# Appendix: Conserved quantities and the asymptotic state under two-photon loss

A Liouvillian with several steady states sends different initial states to different limits. We show that the limit is fixed by the zero modes of the adjoint Liouvillian, construct these modes for a cavity field that loses photons in pairs, and evaluate the limit of a coherent state.

## A.1 Premises and conventions

The cavity has a fundamental mode of frequency $\omega$ with annihilation operator $a$, and a second-harmonic mode of frequency $2\omega$ with annihilation operator $b$. We write $A=a^2$. The premises are the following.

1. In the frame rotating with the free modes, the Hamiltonian is $H=\hbar g\,(A^\dagger b+A\,b^\dagger)$ with real $g$.
2. The harmonic mode is damped by a Markovian bath at zero temperature, with energy decay rate $\gamma$. The fundamental has no loss of its own, and neither mode is driven.
3. At $t=0$ the harmonic mode is in its vacuum and the fundamental is in the state $\rho_0$.
4. Strong damping means the limit $\epsilon=g/\gamma\to0$ at fixed $\kappa=4g^2/\gamma$. This limit is taken before $t\to\infty$.

By premises 1 and 2, the two-mode density matrix $\varrho$ obeys

$$\dot\varrho=-ig\,[A^\dagger b+A\,b^\dagger,\varrho]+\gamma\,\mathcal D[b]\varrho,\qquad \mathcal D[L]\varrho=L\varrho L^\dagger-\tfrac12\{L^\dagger L,\varrho\}.\tag{A1}$$

The number states of the fundamental are $|n\rangle$, and $X_{nm}=\langle n|X|m\rangle$. Operators carry the inner product $\langle X,Y\rangle=\mathrm{Tr}(X^\dagger Y)$, and the adjoint of a superoperator is defined by $\langle X,\mathcal LY\rangle=\langle\mathcal L^\dagger X,Y\rangle$. The trace norm is $\|X\|_1$. Double factorials obey $(-1)!!=0!!=1$.

The Hamiltonian conserves $a^\dagger a+2b^\dagger b$, and the damping lowers this quantity. If $\rho_0$ is supported on the states with $n\le M$, the evolution therefore stays in a space of finite dimension. Sections A.2 to A.5 deal with such states, and Section A.6 removes the cutoff $M$.

## A.2 Elimination of the harmonic mode

Expand $\varrho$ in the number states $|j\rangle_b$ of the harmonic mode, and define operators $r_{jk}$ on the fundamental by

$${}_b\langle j|\varrho|k\rangle_b=\epsilon^{\,j+k}\,r_{jk}.$$

In the scaled time $s=\gamma t$, Eq. (A1) becomes

$$\begin{aligned}\partial_s r_{jk}={}&-\tfrac12(j+k)\,r_{jk}-i\big(\sqrt j\,A\,r_{j-1,k}-\sqrt k\,r_{j,k-1}A^\dagger\big)\\&+\epsilon^2\Big[\sqrt{(j+1)(k+1)}\,r_{j+1,k+1}-i\big(\sqrt{j+1}\,A^\dagger r_{j+1,k}-\sqrt{k+1}\,r_{j,k+1}A\big)\Big].\end{aligned}\tag{A2}$$

For $j+k>0$ the first term damps the block, and the second drives it by blocks of lower $j+k$. At $\epsilon=0$ these blocks form a finite triangular system with eigenvalues $-(j+k)/2\le-1/2$. By continuity, the real parts of the eigenvalues stay negative for small $\epsilon$. The blocks start from zero and are driven by $r_{00}$, which is bounded because it is a block of a density matrix. Hence all $r_{jk}$ are bounded uniformly in $s$ and in small $\epsilon$, at fixed $M$.

The reduced state of the fundamental is then

$$\rho=\sum_j\epsilon^{2j}r_{jj}=r_{00}+O(\epsilon^2),$$

and Eq. (A2) gives

$$\partial_sr_{00}=O(\epsilon^2),\qquad \partial_sr_{10}=-\tfrac12r_{10}-iA\,r_{00}+O(\epsilon^2).$$

The second equation has a memory of order one in $s$, over which $r_{00}$ changes by $O(\epsilon^2)$. Integrating it from $r_{10}(0)=0$ yields

$$r_{10}=-2i\,(1-e^{-\gamma t/2})\,A\rho+O(\epsilon^2),\qquad r_{01}=r_{10}^\dagger.\tag{A3}$$

Now trace Eq. (A1) over the harmonic mode. The damping term has zero partial trace, and $g\epsilon=\kappa/4$, so that

$$\dot\rho=-\frac{i\kappa}{4}\Big([A^\dagger,r_{10}]+[A,r_{01}]\Big)+O(\kappa\epsilon^2).$$

Inserting Eq. (A3) gives

$$\dot\rho=\frac\kappa2\,(1-e^{-\gamma t/2})\Big([A,\rho A^\dagger]-[A^\dagger,A\rho]\Big)+O(\kappa\epsilon^2).$$

The two commutators combine to $2\mathcal D[A]\rho$. The transient has the integrated weight $\int_0^\infty\kappa\,e^{-\gamma t/2}dt=8\epsilon^2$. In the limit of premise 4, both the transient and the remainder therefore drop out on every finite interval of $\kappa t$, leaving

$$\dot\rho=\mathcal L\rho=\kappa\Big(a^2\rho\,a^{\dagger2}-\tfrac12\{a^{\dagger2}a^2,\rho\}\Big).\tag{A4}$$

This is two-photon loss, with the single jump operator $L=a^2$. The cyclic property of the trace gives the adjoint,

$$\mathcal L^\dagger X=\kappa\Big(a^{\dagger2}Xa^2-\tfrac12\{a^{\dagger2}a^2,X\}\Big).\tag{A5}$$

## A.3 The asymptotic state of a finite Liouvillian

In this section $\mathcal L$ is any time-independent generator of Lindblad form on a Hilbert space of finite dimension, subject to one condition: it has no nonzero eigenvalue on the imaginary axis.

**Existence of the limit.** By the theorem of Gorini, Kossakowski, Sudarshan and Lindblad, $e^{\mathcal Lt}$ is completely positive and trace preserving for $t\ge0$. It thus maps density matrices to density matrices, which form a bounded set. Every operator is a linear combination of at most four density matrices, obtained from the positive and negative parts of its Hermitian and anti-Hermitian parts. Consequently $e^{\mathcal Lt}$ is bounded for $t\ge0$.

A Jordan block of size $d$ with eigenvalue $\lambda$ contributes the terms $t^pe^{\lambda t}$, $p=0,\dots,d-1$, to $e^{\mathcal Lt}$. Boundedness excludes $\mathrm{Re}\,\lambda>0$, and it excludes $d>1$ for $\lambda=0$. The operator space therefore splits as

$$\ker\mathcal L\;\oplus\;\mathrm{ran}\,\mathcal L,\tag{A6}$$

where the range is the sum of the generalized eigenspaces with $\lambda\ne0$. By the condition on the spectrum, all these eigenvalues have $\mathrm{Re}\,\lambda<0$. The component of $\rho_0$ in the range decays, and the component in the kernel is constant. With a basis $\Psi_1,\dots,\Psi_D$ of the kernel,

$$\rho(\infty)=\sum_{\nu=1}^Dx_\nu\Psi_\nu.\tag{A7}$$

**Conserved quantities.** Let $J$ satisfy $\mathcal L^\dagger J=0$. For every solution $\rho(t)$,

$$\frac{d}{dt}\mathrm{Tr}(J^\dagger\rho)=\langle J,\mathcal L\rho\rangle=\langle\mathcal L^\dagger J,\rho\rangle=0.\tag{A8}$$

Conversely, if $\mathrm{Tr}(J^\dagger\rho)$ is constant for every initial state, then $\mathcal L^\dagger J$ is orthogonal to all density matrices and vanishes. The conserved quantities thus form the space $\ker\mathcal L^\dagger$. This is the orthogonal complement of $\mathrm{ran}\,\mathcal L$, so by Eq. (A6) its dimension is $D$.

**Biorthogonality.** Suppose that a conserved $J$ is orthogonal to every $\Psi_\nu$. It is then orthogonal to both summands of Eq. (A6), and so $J=0$. The $D\times D$ matrix of inner products between any basis of $\ker\mathcal L^\dagger$ and the $\Psi_\nu$ is therefore invertible. It follows that there is a unique basis $J_\mu$ with

$$\mathcal L^\dagger J_\mu=0,\qquad \mathrm{Tr}(J_\mu^\dagger\Psi_\nu)=\delta_{\mu\nu}.\tag{A9}$$

The inner product of $J_\mu$ with Eq. (A7) gives $x_\mu=\mathrm{Tr}[J_\mu^\dagger\rho(\infty)]$. By Eq. (A8) this number has the same value at $t=0$. Hence

$$\boxed{\;\rho(\infty)=\sum_{\mu=1}^D\mathrm{Tr}(J_\mu^\dagger\rho_0)\,\Psi_\mu\;}\tag{A10}$$

## A.4 Spectrum and steady states for two-photon loss

Put $f_n=n(n-1)$. Then $a^2|n\rangle=\sqrt{f_n}\,|n-2\rangle$ and $a^{\dagger2}a^2|n\rangle=f_n|n\rangle$, with $f_0=f_1=0$. The generator (A4) acts on the basis operators as

$$\mathcal L\,|n\rangle\langle m|=\kappa\sqrt{f_nf_m}\;|n-2\rangle\langle m-2|-\frac\kappa2(f_n+f_m)\,|n\rangle\langle m|.\tag{A11}$$

Each matrix element is thus coupled along a chain on which both indices change in steps of two. If the basis is ordered by increasing $n+m$, the matrix of $\mathcal L$ is triangular, and its eigenvalues are the diagonal entries

$$\lambda_{nm}=-\frac\kappa2\,(f_n+f_m),\qquad 0\le n,m\le M.$$

They are real, so the condition of Section A.3 is met. An eigenvalue vanishes if and only if $n$ and $m$ both lie in $\{0,1\}$. For $M\ge1$ the kernel therefore has dimension $D=4$, and Eq. (A11) shows that a basis is

$$\Psi_{00}=|0\rangle\langle0|,\quad\Psi_{11}=|1\rangle\langle1|,\quad\Psi_{01}=|0\rangle\langle1|,\quad\Psi_{10}=|1\rangle\langle0|.\tag{A12}$$

Every density matrix on the span of $|0\rangle$ and $|1\rangle$ is stationary. The label $\mu$ now runs over the pairs $00$, $11$, $01$ and $10$.

## A.5 The four conserved quantities

By Eq. (A5), the matrix elements of $\mathcal L^\dagger X=0$ read

$$\sqrt{f_nf_m}\;X_{n-2,m-2}=\tfrac12(f_n+f_m)\,X_{nm},$$

where the left side is zero if $n<2$ or $m<2$. There are three cases.

- If both indices are below 2, the equation is empty. The four elements $X_{00}$, $X_{11}$, $X_{01}$ and $X_{10}$ are free.
- If one index is below 2 and the other is not, then $f_n+f_m>0$, and so $X_{nm}=0$.
- If both indices are at least 2, the equation is the recursion

$$X_{nm}=\frac{2\sqrt{f_nf_m}}{f_n+f_m}\;X_{n-2,m-2}.\tag{A13}$$

The recursion propagates the zeros of the second case along their chains. A conserved quantity is therefore confined to the four chains that start at the free elements. With the basis (A12), the normalization (A9) sets one free element to 1 and the other three to 0. Each $J_\mu$ thus occupies a single chain. The cutoff does not enter Eq. (A13), so we write the chains without an upper limit; for finite $M$ they end where an index would exceed $M$.

**Populations.** For $n=m$ the factor in Eq. (A13) equals 1. The chains that start at $(0,0)$ and $(1,1)$ give the projectors on even and odd photon number,

$$J_{00}=\sum_{q=0}^\infty|2q\rangle\langle2q|,\qquad J_{11}=\sum_{q=0}^\infty|2q+1\rangle\langle2q+1|.\tag{A14}$$

Their sum is the identity, whose conservation is that of the trace. Their difference is the parity $(-1)^{a^\dagger a}$.

**Coherences.** On the chain that starts at $(0,1)$, write

$$J_{01}=\sum_{q=0}^\infty c_q\,|2q\rangle\langle2q+1|,\qquad c_0=1.\tag{A15}$$

The factor in Eq. (A13) is real and symmetric in $n$ and $m$, so the remaining chain gives $J_{10}=J_{01}^\dagger$. For $q\ge1$ we have $f_{2q}=2q(2q-1)$ and $f_{2q+1}=2q(2q+1)$, whence

$$\sqrt{f_{2q}f_{2q+1}}=2q\sqrt{4q^2-1},\qquad \tfrac12(f_{2q}+f_{2q+1})=4q^2.$$

The recursion becomes

$$c_q=\frac{\sqrt{(2q-1)(2q+1)}}{2q}\;c_{q-1}.\tag{A16}$$

In the product of these factors from 1 to $q$, the three linear terms give $(2q-1)!!$, $(2q+1)!!$ and $(2q)!!$. Therefore

$$\boxed{\;c_q=\sqrt{\frac{(2q-1)!!}{(2q)!!}}\,\sqrt{\frac{(2q+1)!!}{(2q)!!}}=\sqrt{2q+1}\;\frac{(2q-1)!!}{(2q)!!}\;}\tag{A17}$$

Squaring Eq. (A16) and using Wallis's product gives

$$c_q^2=\prod_{p=1}^q\Big(1-\frac1{4p^2}\Big)\;\longrightarrow\;\frac2\pi\qquad(q\to\infty).$$

The weights thus decrease from $c_0=1$ through $c_1=\sqrt3/2$ towards $\sqrt{2/\pi}$, and all four $J_\mu$ have operator norm 1. The decrease comes from the factor in Eq. (A13), which is the ratio of the geometric to the arithmetic mean of the loss rates $\kappa f_n$ and $\kappa f_m$. It is below 1 because the two levels of each pair decay at different rates.

**The asymptotic state.** Since $\mathrm{Tr}(|m\rangle\langle n|\rho_0)=(\rho_0)_{nm}$, Eq. (A10) gives

$$\begin{aligned}\rho_{00}(\infty)&=\sum_q(\rho_0)_{2q,2q},\qquad \rho_{11}(\infty)=\sum_q(\rho_0)_{2q+1,2q+1},\\ \rho_{01}(\infty)&=\rho_{10}(\infty)^*=\sum_qc_q\,(\rho_0)_{2q,2q+1}.\end{aligned}\tag{A18}$$

All other elements tend to zero. In particular, the initial coherences between $|2q+1\rangle$ and $|2q+2\rangle$ do not contribute to the limit.

## A.6 Removal of the cutoff and approach to the limit

Let $\rho_0$ be any density matrix of the fundamental, and let $\sigma_M$ be its normalized truncation to $n\le M$. Then $\|\rho_0-\sigma_M\|_1\to0$ as $M\to\infty$. A completely positive, trace-preserving map does not increase the trace distance. The sequence $e^{\mathcal Lt}\sigma_M$ therefore converges uniformly in $t$, and its limit defines $\rho(t)$. The same contraction holds for the two-mode evolution followed by the partial trace, so the limit taken in Section A.2 extends to $\rho_0$ at each fixed $t$.

Denote the right side of Eq. (A10) by $\mathcal P\rho_0$. Because each $J_\mu$ has norm 1, we have $|\mathrm{Tr}(J_\mu^\dagger X)|\le\|X\|_1$. The conservation laws thus pass to the limit $M\to\infty$, and $\|\mathcal PX\|_1\le4\|X\|_1$. The triangle inequality gives

$$\|\rho(t)-\mathcal P\rho_0\|_1\le5\,\|\rho_0-\sigma_M\|_1+\|e^{\mathcal Lt}\sigma_M-\mathcal P\sigma_M\|_1.$$

The first term is made arbitrarily small by the choice of $M$. At that $M$, the second term vanishes as $t\to\infty$ by Section A.3. Equation (A18) therefore holds for every initial density matrix, with convergence in trace norm.

To bound the time needed, introduce the number of photon pairs,

$$K=\sum_n\lfloor n/2\rfloor\,|n\rangle\langle n|.$$

Each jump lowers it by one, and Eq. (A5) gives $\mathcal L^\dagger K=-\kappa\,a^{\dagger2}a^2$. Since $f_n\ge2\lfloor n/2\rfloor$ for every $n$, it follows that $d\langle K\rangle/dt\le-2\kappa\langle K\rangle$. The population $W$ of the levels $n\ge2$ is at most $\langle K\rangle$, and $\langle K\rangle$ is at most half the mean photon number. For a finite initial mean photon number $N$, Grönwall's inequality, applied to $\sigma_M$ and followed by $M\to\infty$, yields

$$W(t)\le\frac N2\,e^{-2\kappa t}.\tag{A19}$$

By conservation, the sums in Eq. (A18) may be evaluated at any time. Each of the four elements then differs from its limit by the terms with $q\ge1$. For the populations these terms add up to at most $W$. For the coherence they add up to at most $W/2$ in modulus, because $c_q\le1$ and positivity implies $|\rho_{nm}|\le(\rho_{nn}+\rho_{mm})/2$. For a tolerance $\delta<N/2$, all four elements are therefore within $\delta$ of their limits once

$$t\ge t_\delta=\frac1{2\kappa}\ln\frac N{2\delta}.\tag{A20}$$

## A.7 A coherent initial state

For $\rho_0=|\alpha\rangle\langle\alpha|$ the mean photon number is $N=|\alpha|^2$, and

$$(\rho_0)_{nm}=e^{-N}\,\frac{\alpha^n\,\alpha^{*m}}{\sqrt{n!\,m!}}.\tag{A21}$$

The even diagonal elements sum to

$$\rho_{00}(\infty)=e^{-N}\sum_q\frac{N^{2q}}{(2q)!}=e^{-N}\cosh N,$$

and the odd ones to $e^{-N}\sinh N$. On the chain of the coherence,

$$(\rho_0)_{2q,2q+1}=\alpha^*e^{-N}\,\frac{N^{2q}}{(2q)!\,\sqrt{2q+1}}.$$

The square root cancels against the one in Eq. (A17). With $(2q)!=(2q)!!\,(2q-1)!!$ and $(2q)!!=2^qq!$, the sum in Eq. (A18) becomes

$$\rho_{01}(\infty)=\alpha^*e^{-N}\sum_q\frac{N^{2q}}{[(2q)!!]^2}=\alpha^*e^{-N}\sum_q\frac{(N/2)^{2q}}{(q!)^2}.$$

The last series defines the modified Bessel function $I_0(N)$. Under premises 1 to 4, a coherent state thus leaves

$$\boxed{\begin{aligned}\rho_{00}(\infty)&=\tfrac12\big(1+e^{-2|\alpha|^2}\big),\qquad\rho_{11}(\infty)=\tfrac12\big(1-e^{-2|\alpha|^2}\big),\\ \rho_{01}(\infty)&=\alpha^*\,e^{-|\alpha|^2}I_0(|\alpha|^2).\end{aligned}}\tag{A22}$$

The final field amplitude is $\mathrm{Tr}[a\rho(\infty)]=\rho_{10}(\infty)=\alpha\,e^{-N}I_0(N)$, which has the phase of $\alpha$. The purity is

$$\mathrm{Tr}\,\rho(\infty)^2=\rho_{00}^2+\rho_{11}^2+2|\rho_{01}|^2=\tfrac12\big(1+e^{-4N}\big)+2Ne^{-2N}I_0(N)^2.\tag{A23}$$

For $N\to\infty$, the asymptotic form $I_0(N)\sim e^N/\sqrt{2\pi N}$ gives $|\rho_{01}(\infty)|\to1/\sqrt{2\pi}$. Both populations tend to $1/2$, and the purity tends to $1/2+1/\pi$. The limiting coherence is the value $1/2$ of a pure, equally weighted superposition multiplied by the limiting weight $\sqrt{2/\pi}$.

Compared with the value $\sqrt{\rho_{00}\rho_{11}}$ of a pure state with the same populations, the final coherence $|\rho_{01}(\infty)|$ loses little at small $N$, where the initial state lies almost entirely in the stationary span of $|0\rangle$ and $|1\rangle$. The figure shows both as functions of $N$, together with the populations (A22) and the purity (A23). As $N$ grows, the pure-state value rises to $1/2$, while the coherence passes through a maximum and approaches $1/\sqrt{2\pi}$ = 0.399 from above, and the purity falls from 1 towards 0.818.

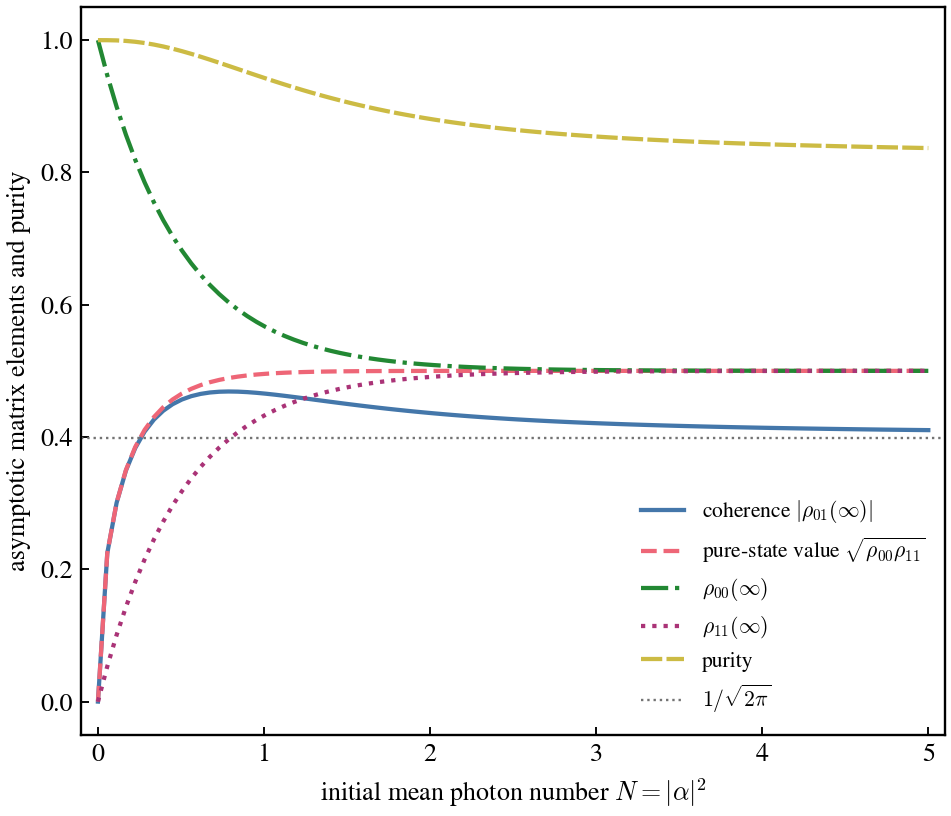

## A.8 Numerical illustration

We illustrate the model of Section A.1 with the assumed parameters $g/2\pi$ = 1 MHz and $\gamma/2\pi$ = 200 MHz. The results are those of the model in the reduced form (A4). The parameters give $\epsilon$ = 0.0050, $\kappa/2\pi$ = 20 kHz and $1/\kappa$ = 7.96 µs.

Let the fundamental start in a coherent state with real, positive $\alpha$ and $N$ = 2. Equation (A22) gives the populations $\rho_{00}(\infty)$ = 0.5092 and $\rho_{11}(\infty)$ = 0.4908, and the coherence $\rho_{01}(\infty)$ = 0.4363. By Eq. (A23) the purity is 0.8809. These values are independent of $g$ and $\gamma$, which set the time scale. For the tolerance $\delta$ = 0.001, Eq. (A20) gives $t_\delta$ = 27.5 µs.

The table follows the evolution in time. Its entries come from exponentiating the matrix (A11) on the chains that start at $(0,0)$ and $(0,1)$, with the initial values (A21). The cutoff is $M$ = 19, which omits an initial population of 6.4 × 10⁻¹⁴.

| $t$ (µs) | $\rho_{00}$ | $\rho_{01}$ | $\sum_q\rho_{2q,2q+1}$ | $\sum_qc_q\,\rho_{2q,2q+1}$ |
|---|---|---|---|---|
| 0 | 0.1353 | 0.1914 | 0.4763 | 0.4363 |
| 1 | 0.2064 | 0.2794 | 0.4609 | 0.4363 |
| 5 | 0.3966 | 0.4149 | 0.4396 | 0.4363 |
| 30 | 0.5089 | 0.4363 | 0.4363 | 0.4363 |

The unweighted sum of the coherences decreases, while the weighted sum $\mathrm{Tr}(J_{01}^\dagger\rho)$ keeps its initial value 0.4363. The element $\rho_{01}$ rises towards this value. In the last row, which lies beyond $t_\delta$, both $\rho_{00}$ and $\rho_{01}$ are within $\delta$ of the limits (A22).